A static electric field changes a semiconductor's optical response near its band gap. Here $\Delta Q$ is the complex change at the gap, calculated for electron–hole pairs that don't attract each other, with a transition half-width of 20 meV. $\Delta Q_1$ is the prediction of the low-field third-derivative law, which grows as the field squared.

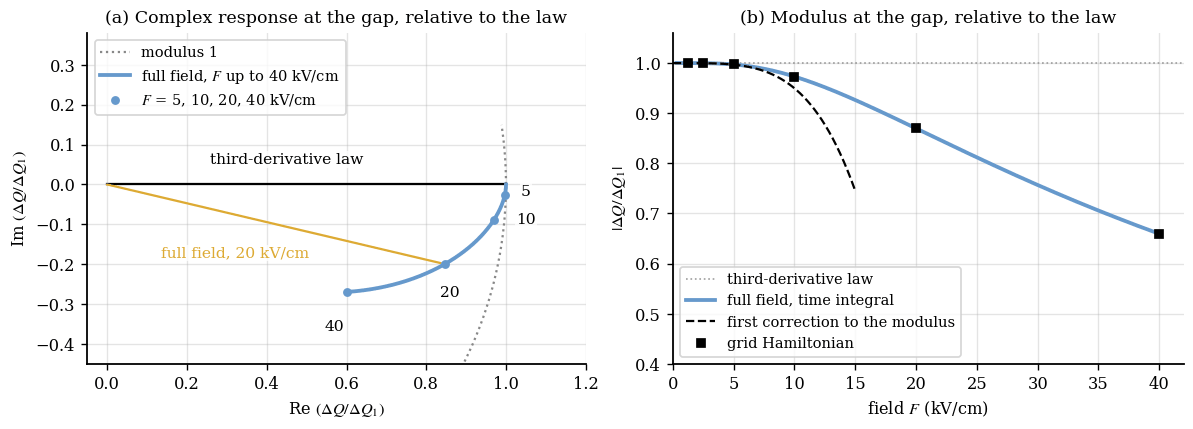

**At 20 kV/cm, how large is the law's complex error, $|\Delta Q-\Delta Q_1|$, as a fraction of $|\Delta Q_1|$?**

A. 13 %  
B. 20 %  
C. 25 %  
D. 35 %

**Answer: C.** In panel (a), the law sits at $(1,0)$ and the full response at the tip of the yellow line. The error is the straight distance between these two points. Its vertical leg is 0.20; read the horizontal leg from the axis, and Pythagoras gives about 0.25.

- **A** is the drop in modulus from panel (b). It compares the lengths of the two arrows and ignores the angle between them.
- **B** counts only the vertical leg, leaving out the change in the real part.
- **D** adds the two legs, although they are perpendicular.

The angle matters in an experiment: reflectance picks up a weighted mix of the real and imaginary parts, so a rotation can change the signal even where the modulus barely moves.